Dear Hanna,

A ferroelectric memory oxide that turns from cubic to tetragonal on cooling can acquire its polarisation in a jump. Landau--Devonshire theory then ties together the transition temperature, the jump, the latent heat, the limits of thermal hysteresis and the change in susceptibility. I derive these relations twice, first by comparing free energies at one temperature, then by following the zero-field states through temperature.

\section*{Model and conventions}

Take a uniform, stress-free, single-domain oxide between electrodes that screen its polarisation charge completely. With the electrodes short-circuited, the field $E$ in the oxide is zero. The polarisation $P$ lies along one cube axis, and $E$ is measured along the same axis. The model's equation of state is
\begin{equation}
E=a_0(T-T_0)P+bP^3+cP^5,\qquad a_0>0,\quad b<0,\quad c>0,
\label{state}
\end{equation}
with $T_0>0$ and with $a_0$, $b$ and $c$ independent of temperature. I write $x=P^2$ and $a=a_0(T-T_0)$. All quantities are in SI form. The susceptibility is $\chi=(\partial P/\partial E)_T$, so that $1/\chi=(\partial E/\partial P)_T$. Dividing $\chi$ by $\varepsilon_0$ makes it dimensionless and leaves every ratio below unchanged. In the tetragonal phase $\chi$ refers to the polar axis.

Let $F(P,T)$ be the free energy per unit volume at zero stress, with
\begin{equation}
dF=-S\,dT+E\,dP .
\label{dF}
\end{equation}
The latent heat $L$ is the heat absorbed per unit volume when the tetragonal phase turns cubic at $T_c$. The spontaneous polarisation at $T_c$ is $P_s$, and $x_s=P_s^2$.

\section*{The result}

The two phases coexist at
\begin{equation}
T_c=T_0+\frac{3b^2}{16a_0c},\qquad P_s^2=\frac{3|b|}{4c},\qquad L=\frac{T_c a_0P_s^2}{2}.
\label{result1}
\end{equation}
Both are locally stable for $T_0<T<T_1$, where
\begin{equation}
T_1=T_0+\frac{b^2}{4a_0c}.
\label{result2}
\end{equation}
At $T_c$ the inverse susceptibilities and their temperature slopes satisfy
\begin{equation}
\frac{(1/\chi)_{\rm tet}}{(1/\chi)_{\rm cub}}=4,\qquad
\frac{(d\chi^{-1}/dT)_{\rm tet}}{(d\chi^{-1}/dT)_{\rm cub}}=-8 .
\label{result3}
\end{equation}

For a numerical case I use a model oxide with these assumed parameters: $T_0$ = 650 K, $a_0$ = 0.8 MPa\,m$^4$\,C$^{-2}$\,K$^{-1}$, $|b|$ = 0.8 GPa\,m$^8$\,C$^{-4}$ and $c$ = 8 GPa\,m$^{12}$\,C$^{-6}$. Since 1 Pa equals 1 J\,m$^{-3}$, these units make each term of the free energy an energy density. The model gives:

\begin{center}
\begin{tabular}{ll}
Coexistence temperature $T_c$ & 668.75 K\\
Upper stability limit $T_1$ & 675.00 K\\
Largest hysteresis width $T_1-T_0$ & 25.00 K\\
Polarisation jump $P_s$ & 0.274 C\,m$^{-2}$\\
Latent heat $L$ & 20.1 J\,cm$^{-3}$\\
$1/\chi$ at $T_c$, cubic & 15.0 MPa\,m$^4$\,C$^{-2}$\\
$1/\chi$ at $T_c$, tetragonal & 60.0 MPa\,m$^4$\,C$^{-2}$
\end{tabular}
\end{center}

\section*{First derivation: two minima at one temperature}

\textbf{Coexistence.} Integrating the equation of state over $P$ at fixed $T$ gives the free energy relative to the cubic state,
\begin{equation}
\Phi(P,T)=F(P,T)-F(0,T)=\frac a2P^2+\frac b4P^4+\frac c6P^6 .
\label{phi}
\end{equation}
At $E=0$ the equilibrium state is the lowest minimum of $\Phi$. At coexistence the minima at $P=0$ and $P=\pm P_s$ are equally deep, so $\Phi$ vanishes at all three points. Its first derivative vanishes there too, which makes each point a double root. Three double roots exhaust a polynomial of degree six, and the leading coefficient fixes the prefactor:
\begin{equation}
\Phi(P,T_c)=\frac c6P^2(P^2-P_s^2)^2
=\frac{cP_s^4}{6}P^2-\frac{cP_s^2}{3}P^4+\frac c6P^6 .
\label{factor}
\end{equation}
Comparison with \eqref{phi} yields
\begin{equation}
\frac b4=-\frac{cP_s^2}{3},\qquad \frac{a_0(T_c-T_0)}{2}=\frac{cP_s^4}{6}.
\end{equation}
The first equation gives $P_s^2=3|b|/(4c)$. Inserted into the second, it gives $T_c-T_0=3b^2/(16a_0c)$. The factorised form is nowhere negative, so the three minima are global.

To see which phase is stable on either side, follow the polar minimum as $T$ changes. Because $\partial\Phi/\partial P=0$ there, its depth changes at the rate
\begin{equation}
\frac{d\Phi_{\rm min}}{dT}=\left(\frac{\partial\Phi}{\partial T}\right)_P=\frac{a_0x}{2}>0 .
\end{equation}
The polar minimum therefore lies below the cubic state for $T<T_c$ and above it for $T>T_c$, as long as it exists.

\textbf{Latent heat.} From $S=-(\partial F/\partial T)_P$, the entropy of a state with polarisation $P$ is lower than that of the cubic state by $a_0P^2/2$. At $T_c$ the heat absorbed on heating is
\begin{equation}
L=T_c(S_{\rm cub}-S_{\rm tet})=\frac{T_ca_0P_s^2}{2}=\frac{3a_0|b|T_c}{8c}.
\end{equation}

\textbf{Stability limits.} The stationary points of $\Phi$ are $P=0$ and the real solutions of $a+bx+cx^2=0$ with $x>0$, where
\begin{equation}
x_\pm=\frac{|b|\pm\sqrt{b^2-4ac}}{2c}.
\end{equation}
At $P=0$ the curvature $\partial^2\Phi/\partial P^2$ equals $a$, which is positive for $T>T_0$. At $T=T_0$ the quadratic term vanishes and the negative quartic term makes $P=0$ unstable. At a nonzero stationary point, replacing $a$ by $-bx-cx^2$ gives
\begin{equation}
\frac{\partial^2\Phi}{\partial P^2}=a+3bx+5cx^2=2x(b+2cx)=\pm2x_\pm\sqrt{b^2-4ac}.
\end{equation}
The upper sign belongs to a minimum and the lower sign to a maximum. The two meet when $b^2=4ac$, which is the temperature $T_1$ of \eqref{result2}. Above $T_1$ no polar stationary point remains.

Cooling can thus preserve the cubic phase down to $T_0$, and heating can preserve the tetragonal phase up to $T_1$. If each phase survives to the end of its local stability, the hysteresis width is $T_1-T_0=b^2/(4a_0c)$. An earlier transition on either sweep makes the loop narrower. The coexistence temperature divides this interval unequally, since $T_c-T_0=3(T_1-T_c)$.

\textbf{Susceptibilities.} Since $E=\partial\Phi/\partial P$, the inverse susceptibility is the curvature of $\Phi$. For the cubic phase at $T_c$ it is $a_c=a_0(T_c-T_0)=cP_s^4/3$. For the tetragonal phase, put $u=P(P^2-P_s^2)$, so that $\Phi=(c/6)u^2$ at $T_c$. At $P=P_s$ one has $u=0$, $u'=2P_s^2$ and $u''=6P_s$, where primes on $u$ denote derivatives with respect to $P$. Hence
\begin{equation}
\frac{\partial^2\Phi}{\partial P^2}=\frac c3u'^2=\frac{4cP_s^4}{3}=4a_c,\qquad
\frac{\partial^3\Phi}{\partial P^3}=c\,u'u''=12cP_s^3 .
\end{equation}
This is the factor 4.

For the slope, the polarisation must follow its minimum. Differentiating $\partial\Phi/\partial P=0$ along the polar branch gives
\begin{equation}
a_0P_s+\frac{4cP_s^4}{3}\frac{dP}{dT}=0,\qquad
\frac{dP}{dT}=-\frac{3a_0}{4cP_s^3}.
\end{equation}
The tetragonal slope contains the explicit temperature dependence and the shift of the minimum:
\begin{equation}
\frac{d}{dT}\frac1\chi=a_0+12cP_s^3\frac{dP}{dT}=a_0-9a_0=-8a_0 .
\end{equation}
The cubic slope is $a_0$, so the ratio is $-8$.

\section*{Second derivation: the zero-field curve}

This route starts again from the equation of state and does not compare minima of a polynomial. Rewrite \eqref{state} as
\begin{equation}
E=a_0P\,[T-\Theta(x)],\qquad \Theta(x)=T_0+\frac{|b|x-cx^2}{a_0}.
\label{theta}
\end{equation}
A state with $E=0$ has either $P=0$ at any temperature or $P\neq0$ at $T=\Theta(x)$. The second set is a curve in the plane of $x$ and $T$, and it starts from the cubic line at $x=0$, $T=T_0$. Here a prime on $\Theta$ denotes a derivative with respect to $x$.

\textbf{Entropy from the field.} Equation \eqref{dF} implies the Maxwell relation
\begin{equation}
\left(\frac{\partial S}{\partial P}\right)_T=-\left(\frac{\partial E}{\partial T}\right)_P=-a_0P .
\end{equation}
Integration at fixed $T$ from $0$ to $P$ gives
\begin{equation}
S(P,T)-S(0,T)=-\frac{a_0x}{2}.
\label{entropy}
\end{equation}

\textbf{Coexistence.} Let $D(x)$ be the free energy of the state on the curve minus that of the cubic state at the same temperature. Both states have $E=0$, so each free energy changes by $-S\,dT$ along its path. With \eqref{entropy},
\begin{equation}
dD=-[S(P,T)-S(0,T)]\,dT=\frac{a_0x}{2}\,\Theta'(x)\,dx .
\end{equation}
At $x=0$ the two states are identical, so $D(0)=0$. Therefore
\begin{equation}
D(x)=\frac12\int_0^x y\,(|b|-2cy)\,dy=\frac{|b|x^2}{4}-\frac{cx^3}{3}.
\end{equation}
The phases coexist where $D$ vanishes at nonzero $x$, which is $x_s=3|b|/(4c)$. The temperature there is
\begin{equation}
T_c=\Theta(x_s)=T_0+\left(\frac34-\frac9{16}\right)\frac{b^2}{a_0c}=T_0+\frac{3b^2}{16a_0c}.
\end{equation}
For $x>x_s$ the difference $D$ is negative and the polar state is favoured.

Integrating by parts turns $D(x_s)=0$ into an area rule for a plot of temperature against squared polarisation:
\begin{equation}
\int_0^{x_s}[T_c-\Theta(x)]\,dx=0 .
\end{equation}
The horizontal line at $T_c$ cuts off equal areas above and below the curve.

The area rule is drawn here for the model oxide, with $T_0$ = 650 K, $a_0$ = 0.8 MPa\,m$^4$\,C$^{-2}$\,K$^{-1}$, $|b|$ = 0.8 GPa\,m$^8$\,C$^{-4}$ and $c$ = 8 GPa\,m$^{12}$\,C$^{-6}$ held fixed. Starting from $x=0$, the curve $\Theta(x)$ first runs below the line at $T_c$ = 668.75 K, then rises above it and meets it again at $x_s$. The two regions enclosed between curve and line up to $x_s$ are the equal areas.

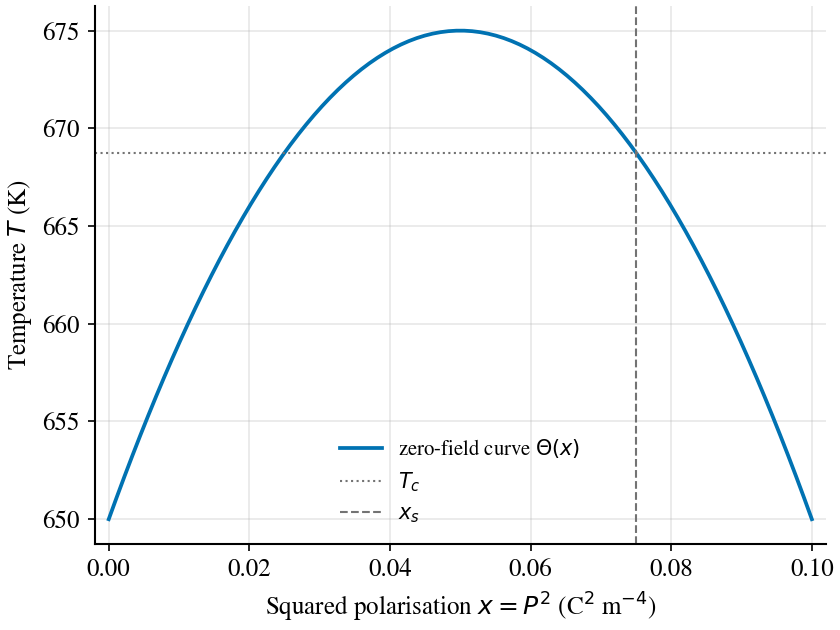

\textbf{Latent heat.} Equation \eqref{entropy} at $x_s$ gives an entropy difference $a_0x_s/2$ between cubic and tetragonal phases. Multiplication by $T_c$ gives $L=T_ca_0P_s^2/2$.

\textbf{Stability limits.} Differentiating \eqref{theta} with respect to $P$ at fixed $T$ gives
\begin{equation}
\frac1\chi=a_0[T-\Theta(x)]-2a_0x\,\Theta'(x).
\end{equation}
On the cubic line this is $a_0(T-T_0)$, which is positive above $T_0$. On the polar curve the bracket vanishes, leaving
\begin{equation}
\frac1\chi=-2a_0x\,\Theta'(x)=2x(2cx-|b|).
\label{chicurve}
\end{equation}
Local stability requires $1/\chi>0$, so the polar phase occupies the falling part of $\Theta$, where $x>|b|/(2c)$. That part begins at the maximum of $\Theta$, whose height is $T_0+b^2/(4a_0c)=T_1$. The upper hysteresis limit is thus the highest temperature on the zero-field curve.

\textbf{Susceptibilities.} At $x_s$ the slope of the curve is $\Theta'(x_s)=-|b|/(2a_0)$. Equation \eqref{chicurve} gives
\begin{equation}
\left(\frac1\chi\right)_{\rm tet}=|b|x_s=\frac{3b^2}{4c},\qquad
\left(\frac1\chi\right)_{\rm cub}=a_0(T_c-T_0)=\frac{3b^2}{16c},
\end{equation}
with ratio 4. Along the polar curve $dT=\Theta'\,dx$, and hence
\begin{equation}
\frac{d}{dT}\frac1\chi=-2a_0\left[1+\frac{x\,\Theta''(x)}{\Theta'(x)}\right].
\label{slopecurve}
\end{equation}
Since $\Theta''=-2c/a_0$, the fraction at $x_s$ equals 3. The slope is $-8a_0$, against $a_0$ in the cubic phase.

\section*{What each route assumes}

\textbf{Both routes} assume the equation of state \eqref{state}, with temperature-independent $a_0$, $b$ and $c$ of the stated signs. They also assume uniform polarisation, zero stress and complete screening. Confining $P$ to one cube axis carries a further premise: polarisation components along the other two axes neither destabilise the two phases between $T_0$ and $T_1$ nor produce a third phase of lower free energy.

\textbf{The first route} assumes that the free energy at fixed temperature is the sixth-degree polynomial \eqref{phi}. The degree matters, because the factorisation \eqref{factor} uses up all six roots. Coexistence then follows from the polynomial at a single temperature.

\textbf{The second route} assumes that the equation of state and \eqref{dF} hold along the whole zero-field curve. This includes the rising part, $0<x<|b|/(2c)$, where the uniform state is unstable. The quadratic form of $\Theta$ enters when $\Theta$, its integral and its derivatives are evaluated. The area rule, the first expression in \eqref{chicurve} and the slope formula \eqref{slopecurve} hold for any smooth $\Theta$ where the quantities in them are defined. The numbers 4 and $-8$ come from the quadratic form.

For your data, this gives a test without fitting $b$ and $c$. The cubic phase supplies $a_0$ and $T_0$ through $1/\chi=a_0(T-T_0)$. With $T_c$ and $P_s$ measured, the other coefficients follow from \eqref{result1}:
\begin{equation}
|b|=\frac{4a_0(T_c-T_0)}{P_s^2},\qquad c=\frac{3a_0(T_c-T_0)}{P_s^4}.
\end{equation}
The latent heat, $T_1$ and both ratios in \eqref{result3} are then predictions. If one of them disagrees with accurate data, at least one of the shared premises fails for that oxide.

Yours,

Martin